# Appendix: Interaction-free detection by repeated measurement in a waveguide chain

**Conventions.** One photon occupies two identical single-mode waveguides, the upper one with state $|u\rangle$ and the lower one with state $|d\rangle$, where $\langle u|d\rangle=0$. In this basis a state $a|u\rangle+b|d\rangle$ is the column $(a,b)^T$, and

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The photon enters in $|u\rangle$. A cycle consists of a directional coupler followed by a section in which the guides are separated. The optical paths of the two guides are equal in each section, so the propagation phase is common to both and is dropped. The number of cycles is $N$, logarithms are natural, and the angle $\theta$ refers to amplitudes: one coupler turns $|u\rangle$ into a state with probability $\cos^2\theta$ in $|u\rangle$.

The object to be detected is opaque. When it is present, it blocks the lower guide at the end of each separated section. A run counts as an interaction-free detection when the photon leaves the chain in $|u\rangle$, so that the object has not absorbed it, and when this exit has probability zero without the object.

## Problem 1. The coupler as a rotation

In a lossless coupler the amplitudes obey

$$i\frac{d}{dz}\begin{pmatrix}a\\b\end{pmatrix}=\kappa\,\sigma_x\begin{pmatrix}a\\b\end{pmatrix},\qquad \kappa>0 .$$

Find the action of a coupler of length $L_c$. Choose $L_c$ such that $N$ couplers in a row, with no object, move the photon completely to the lower guide.

**Solution.** The equation is solved by $U(\theta)=e^{-i\theta\sigma_x}$ with $\theta=\kappa L_c$. Since $\sigma_x^2=1$, the even powers in the exponential series sum to a cosine and the odd powers to a sine:

$$U(\theta)=\cos\theta\;1-i\sin\theta\;\sigma_x=\begin{pmatrix}\cos\theta&-i\sin\theta\\-i\sin\theta&\cos\theta\end{pmatrix}.$$

All couplers share the generator $\sigma_x$, so their angles add:

$$U(\theta)^N|u\rangle=\cos(N\theta)\,|u\rangle-i\sin(N\theta)\,|d\rangle .$$

The shortest coupler that gives complete transfer has $N\theta=\pi/2$, hence

$$\theta=\frac{\pi}{2N},\qquad L_c=\frac{\pi}{2\kappa N}.$$

The final state is $-i|d\rangle$. By the Born rule a detector at the upper output then fires with probability zero. This choice of $\theta$ is kept in Problems 2 to 5.

## Problem 2. The opaque object as a measurement

Let the $n$th part of the object start in a state $|e_0\rangle$ and go over into an orthogonal state $|e_1\rangle$ when it absorbs the photon. With $|0\rangle$ for the guides without a photon, its action is

$$|u\rangle|e_0\rangle\to|u\rangle|e_0\rangle,\qquad |d\rangle|e_0\rangle\to|0\rangle|e_1\rangle .$$

Find the probability $P_N$ that the photon leaves a lossless chain in $|u\rangle$, and the probability that it is absorbed in cycle $n$.

**Solution.** By linearity,

$$(a|u\rangle+b|d\rangle)|e_0\rangle\to a|u\rangle|e_0\rangle+b|0\rangle|e_1\rangle .$$

The two branches are orthogonal. By the Born rule absorption has probability $|b|^2$. In the other branch the guide state is $a|u\rangle$ before normalisation, which is the result of the projector $\Pi_u=|u\rangle\langle u|$. The object therefore performs a projective measurement of the guide in which the photon travels.

One cycle without absorption gives

$$\Pi_uU(\theta)|u\rangle=\cos\theta\,|u\rangle .$$

The state is again proportional to the input, so $n$ such cycles give $\cos^n\theta\,|u\rangle$. The squared norm of this vector is the probability of no absorption up to cycle $n$. After $N$ cycles,

$$P_N=\cos^{2N}\!\left(\frac{\pi}{2N}\right).$$

Absorption in cycle $n$ requires survival of $n-1$ cycles and then the outcome $d$. Its probability is $\cos^{2(n-1)}\theta\,\sin^2\theta$. The sum of these terms over $n=1,\dots,N$ is the geometric sum $1-\cos^{2N}\theta$, so the probabilities add up to one.

For $N=1$ the coupler moves the photon fully into the object and $P_1=0$. For $N=2$, $P_2=\cos^4(\pi/4)=1/4$.

With Problem 1, an upper click has probability $P_N$ when the object is present and zero when it is absent. In the lossless chain such a click proves the presence of an object that has absorbed nothing.

## Problem 3. Many weak rotations

Show that $P_N$ grows with $N$ and tends to one. Find its expansion to order $1/N^2$ and the smallest $N$ for which $P_N\ge$ 0.9.

**Solution.** Treat $N>1$ as real, so that $0<\theta<\pi/2$ and $d\theta/dN=-\theta/N$. Then

$$\frac{d}{dN}\ln P_N=\frac{d}{dN}\,(2N\ln\cos\theta)=h(\theta),\qquad h(\theta)=2\theta\tan\theta+2\ln\cos\theta .$$

Here $h(0)=0$ and

$$h'(\theta)=\frac{2\theta}{\cos^2\theta}>0,$$

so $h(\theta)>0$ and $P_N$ increases with $N$.

For the expansion use $\ln\cos\theta=-\theta^2/2-\theta^4/12+O(\theta^6)$ with $\theta=\pi/2N$:

$$\ln P_N=-\frac{\pi^2}{4N}-\frac{\pi^4}{96N^3}+O(N^{-5}).$$

Exponentiation gives

$$P_N=1-\frac{\pi^2}{4N}+\frac{\pi^4}{32N^2}+O(N^{-3}),$$

and hence $P_N\to1$. The scaling has a direct origin: each cycle risks absorption with probability $\sin^2\theta\simeq\pi^2/4N^2$, and there are $N$ cycles, so the total risk falls as $1/N$. This is the quantum Zeno effect for the state $|u\rangle$.

| $N$ | $P_N$ | $e^{-\pi^2/4N}$ | $1-\pi^2/4N$ |
|---|---|---|---|
| 4 | 0.5308 | 0.5396 | 0.3831 |
| 16 | 0.8569 | 0.8571 | 0.8458 |
| 64 | 0.9622 | 0.9622 | 0.9614 |

Since $P_N$ increases, the equation $P_N=$ 0.9 has one real root above $N=1$. It lies at $N=$ 23.44, and the smallest integer that meets the condition is 24.

## Problem 4. Loss in each cycle

Let each cycle, between its coupler and the object, lose the photon with probability $l$, where $0<l<1$. The loss is the same for both guides. Find the probabilities of all outcomes with and without the object.

**Solution.** The branch in which the photon is not lost carries the factor $\sqrt{1-l}$ on both amplitudes. This factor is a multiple of the identity and commutes with $U(\theta)$ and $\Pi_u$.

*Object absent.* The photon leaves in $|d\rangle$ with probability $(1-l)^N$ and is otherwise lost. The upper output stays dark, so an upper click still proves the presence of the object.

*Object present.* One cycle that the photon survives multiplies the amplitude of $|u\rangle$ by $\sqrt{1-l}\,\cos\theta$. With $q=(1-l)\cos^2\theta$, the success probability is

$$S_N=q^N=(1-l)^N\cos^{2N}\!\left(\frac{\pi}{2N}\right).$$

A photon that starts cycle $n$, which has probability $q^{n-1}$, is lost with probability $l$ or absorbed by the object with probability $(1-l)\sin^2\theta$. Summation over the cycles gives the totals

$$B_N=l\,\frac{1-S_N}{1-q}\ \ \text{(lost)},\qquad A_N=(1-l)\sin^2\theta\,\frac{1-S_N}{1-q}\ \ \text{(absorbed by the object)}.$$

Because $l+(1-l)\sin^2\theta=1-q$, the three probabilities satisfy $S_N+A_N+B_N=1$.

At fixed $l$ the bound $S_N\le(1-l)^N$ forces $S_N\to0$ for $N\to\infty$, while $S_1=0$ as well. The success probability therefore has a maximum at a finite $N>1$.

The maximum of $S_N$ becomes higher and moves to larger $N$ as the loss per cycle decreases, while the lossless curve keeps rising towards one. The plot shows $S_N$ against $N$, taken as real, for the lossless chain and for $l$ fixed at 0.1 %, 1 % and 10 %.

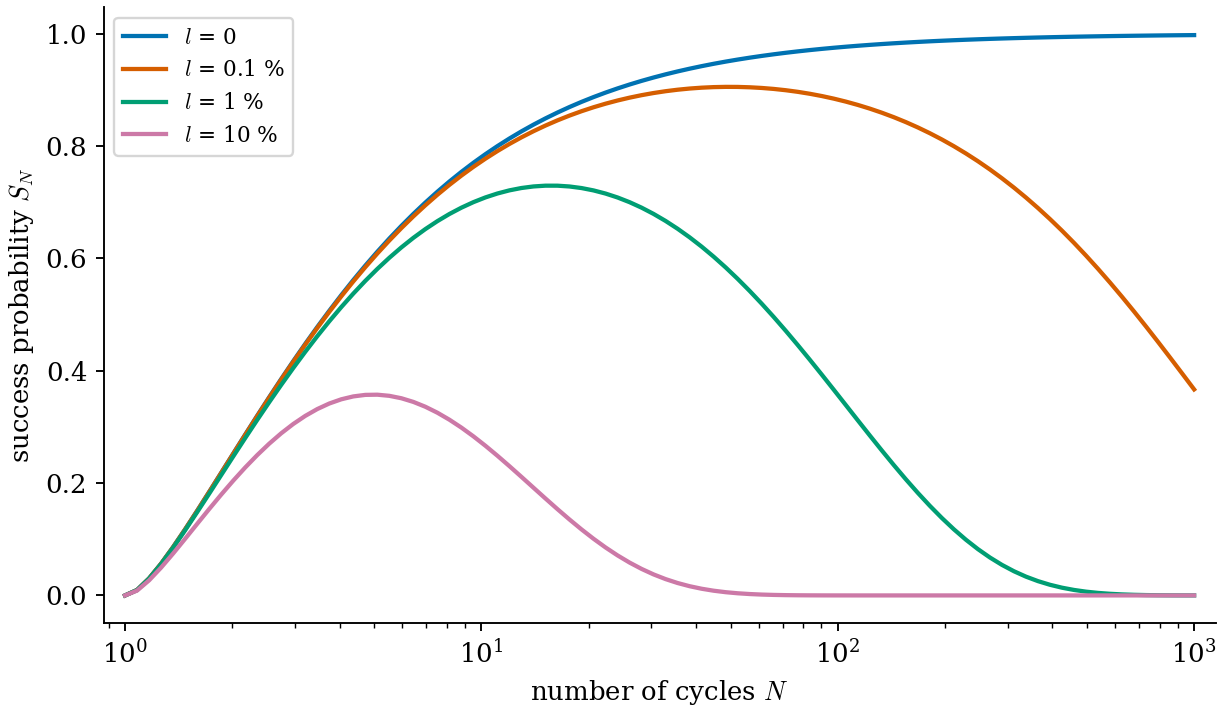

## Problem 5. The best number of cycles

For fixed $l$, find the real $N_*$ that maximises $S_N$, and the maximum $S_*$. Expand both for small $l$.

**Solution.** Put $\Lambda=-\ln(1-l)>0$. Then

$$\ln S_N=-\Lambda N+2N\ln\cos\theta,\qquad \frac{d}{dN}\ln S_N=h(\theta)-\Lambda,$$

with the function $h$ of Problem 3. It rises from zero at $\theta=0$ and diverges for $\theta\to\pi/2$, because $\theta\tan\theta$ diverges faster than $\ln\cos\theta$. Hence there is one angle $\theta_*$ with

$$h(\theta_*)=\Lambda,\qquad N_*=\frac{\pi}{2\theta_*}.$$

As $N$ grows, $\theta$ and with it the derivative decrease. So $\ln S_N$ is concave in $N$, the stationary point is the maximum, and the best integer is one of the two neighbours of $N_*$.

Insert $\Lambda=2\theta_*\tan\theta_*+2\ln\cos\theta_*$ into $\ln S_N$. The logarithms cancel, and $2N_*\theta_*=\pi$ leaves

$$S_*=e^{-\pi\tan\theta_*}.$$

For small $l$ the two sides of the stationarity condition are

$$h(\theta)=\theta^2+\tfrac12\theta^4+O(\theta^6),\qquad \Lambda=l+\tfrac12l^2+O(l^3).$$

They have the same form through second order in $\theta^2$ and $l$, so $\theta_*^2=l+O(l^3)$. With $\tan\theta=\theta+\theta^3/3+O(\theta^5)$ it follows that

$$N_*=\frac{\pi}{2\sqrt l}\,\bigl[1+O(l^2)\bigr],\qquad \ln S_*=-\pi\sqrt l-\frac{\pi}{3}\,l^{3/2}+O(l^{5/2}).$$

To leading order the maximum success probability is $e^{-\pi\sqrt l}$.

At the optimum the ratio of absorption by the object to loss is

$$\frac{A_N}{B_N}=\frac{(1-l)\sin^2\theta_*}{l}\;\longrightarrow\;1\qquad(l\to0).$$

In this limit the two ways of losing the photon become equally probable.

The formulas also turn a target for $S_*$ into a loss budget: $\tan\theta_*=\ln(1/S_*)/\pi$ fixes $\theta_*$, and then $l=1-e^{-h(\theta_*)}$. For $S_*=$ 0.9 the loss per cycle has to be 0.112 %, and the optimum is at $N_*=$ 46.9.

## Problem 6. A silicon-on-insulator coupler chain

A model chain of silicon-on-insulator waveguides has the following assumed parameters:

- coupling coefficient $\kappa=$ 0.01 µm⁻¹ in the couplers,
- power attenuation coefficient $\alpha=$ 0.5 cm⁻¹ in both guides, in couplers and separated sections alike,
- length $s=$ 50 µm of each separated section,
- an additional loss $l_b=$ 0.5 % per separated section from its bends, equal in both guides.

The object is an opaque absorber on the lower guide at the end of each separated section.

(a) Find the best integer $N$ and the coupler length.
(b) Give the probabilities of all outcomes.
(c) Let all coupling coefficients exceed the design value by the same assumed relative error $\varepsilon=$ 5 %. How much more probable is an upper click with the object than without it?

**Solution.** (a) The attenuation is equal in both guides, so it commutes with the rotation also inside the couplers. By Problem 1 the couplers have the total length $NL_c=\pi/(2\kappa)$, which does not depend on $N$. Their attenuation gives a constant factor

$$T_c=e^{-\alpha\pi/(2\kappa)},$$

here 0.9922, and it does not shift the optimum. The loss that enters Problem 5 is that of a separated section,

$$l=1-(1-l_b)\,e^{-\alpha s},$$

which is 0.748 %. The estimate $\pi/(2\sqrt l)$ gives 18.16, and the stationarity condition $h(\theta_*)=\Lambda$ gives $N_*=$ 18.16. Of the two neighbouring integers, $N=$ 18 has the larger success probability.

Each coupler then has the length $L_c=$ 8.73 µm. Couplers and separated sections together are 1057 µm long.

Without the factor $T_c$ the success probability is $S_N=$ 0.761, and the estimate $e^{-\pi\sqrt l}$ gives 0.762.

(b) The whole loss per cycle, coupler included, is

$$l'=1-(1-l)\,e^{-\alpha L_c},$$

which is 0.792 %. All of it acts before the photon reaches the object of that cycle, so the formulas of Problem 4 hold with $l'$ in place of $l$:

| outcome | object present | object absent |
|---|---|---|
| click at upper output | 0.756 | 0 |
| click at lower output | 0 | 0.867 |
| absorbed by the object | 0.119 | – |
| lost in the guides | 0.125 | 0.133 |

The upper click is the interaction-free detection. A run without any click occurs with and without the object and does not decide between the two cases.

(c) Each coupler now rotates by $(1+\varepsilon)\theta$. Without the object the total angle is $(1+\varepsilon)\pi/2$, and the upper output fires with probability

$$(1-l')^N\cos^2\!\left[\frac{\pi}{2}(1+\varepsilon)\right]=(1-l')^N\sin^2\frac{\pi\varepsilon}{2},$$

which is 0.00534. With the object each cycle contributes $\cos^2[(1+\varepsilon)\theta]$, and the upper click has probability

$$(1-l')^N\cos^{2N}\!\left[\frac{(1+\varepsilon)\pi}{2N}\right],$$

which is 0.745. The loss factor cancels in the ratio

$$\mathcal R=\frac{\cos^{2N}\!\left[(1+\varepsilon)\pi/2N\right]}{\sin^2(\pi\varepsilon/2)},$$

which is 140 for this chain. With $\varepsilon\neq0$ an upper click is no longer a proof of the object. By Bayes' rule it multiplies the odds that the object is present by $\mathcal R$.